# Thermal contraction at low temperature

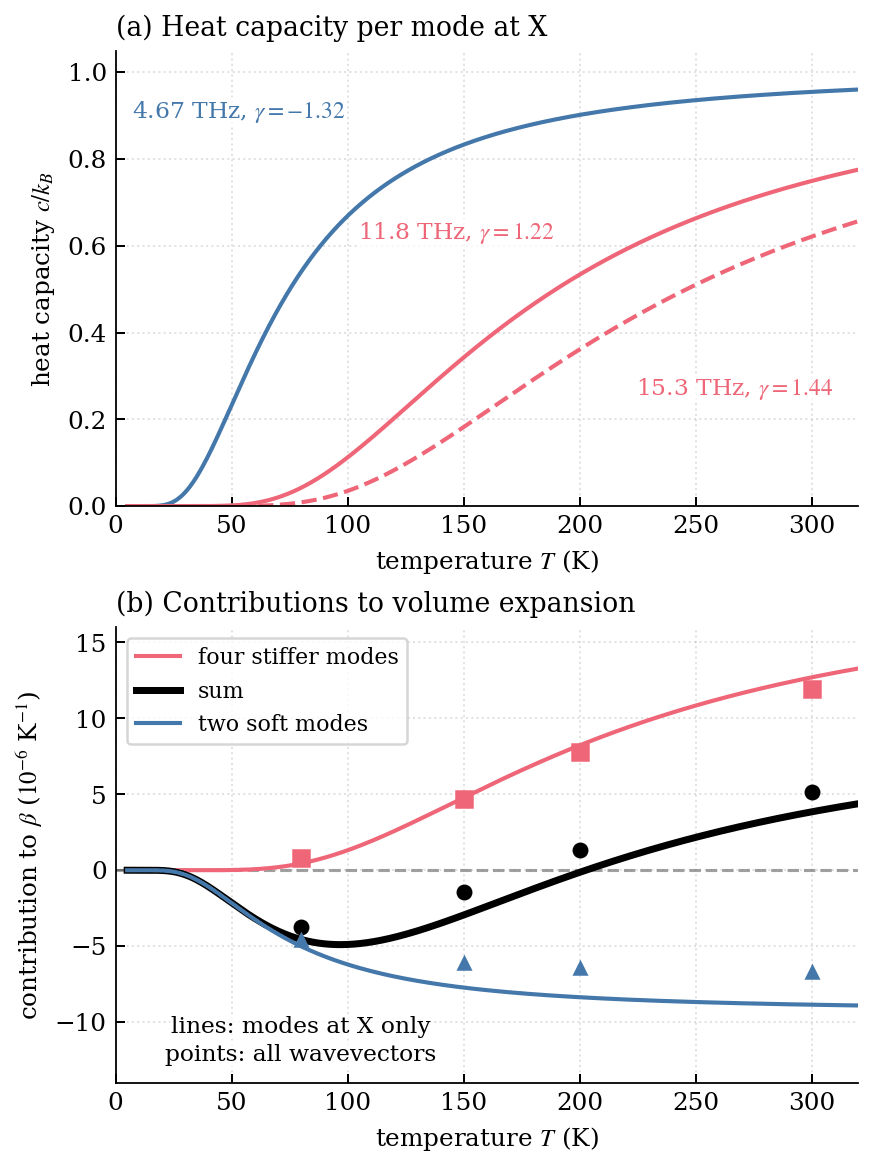

A crystal can contract on warming when the vibrations that favour a smaller volume are excited first. The example is a force model of a silicon-like crystal, with frequencies taken at fixed volume.

Each vibration has a heat capacity $c$ and a Grüneisen parameter $\gamma=-d\ln\nu/d\ln V$, where $\nu$ is its frequency and $V$ the volume. The volume expansion coefficient $\beta$ is proportional to $\sum\gamma c$: $\gamma$ sets the direction of the push, and $c$ its weight at a given temperature.

The soft modes move atoms sideways to their bonds. Expanding the crystal puts these bonds under tension, which stiffens the sideways motion. Here this outweighs the weakening of the bond-angle forces, so $\gamma$ is negative.

The contraction ends while the soft modes are still pulling inwards. Follow the thick black line in (b) to its zero crossing, then go to the same temperature in (a). The three curves there stand at about 0.90, 0.54 and 0.37. Each frequency belongs to two modes, so the common factor of two can be dropped:

$$1.32\times0.90\approx1.19,$$
$$1.22\times0.54+1.44\times0.37\approx1.19.$$

The inward and outward pushes balance.

In the classical limit every $c$ equals $k_B$, and the same sum becomes $-1.32+1.22+1.44=+1.34$. With these frequencies and $\gamma$ values, classical vibrations would therefore give expansion at every temperature. Contraction needs both the negative $\gamma$ and the quantum freezing-out of the stiffer modes.

The lines include only modes at X, a point on the Brillouin-zone boundary. With all wavevectors included, the black circles change sign between 150 and 200 K, earlier than the line. The triangles and squares show why: the main change is a weaker inward pull from the soft branches. Real silicon stops contracting earlier still, near 120 K, and its contraction is shallower than the model's.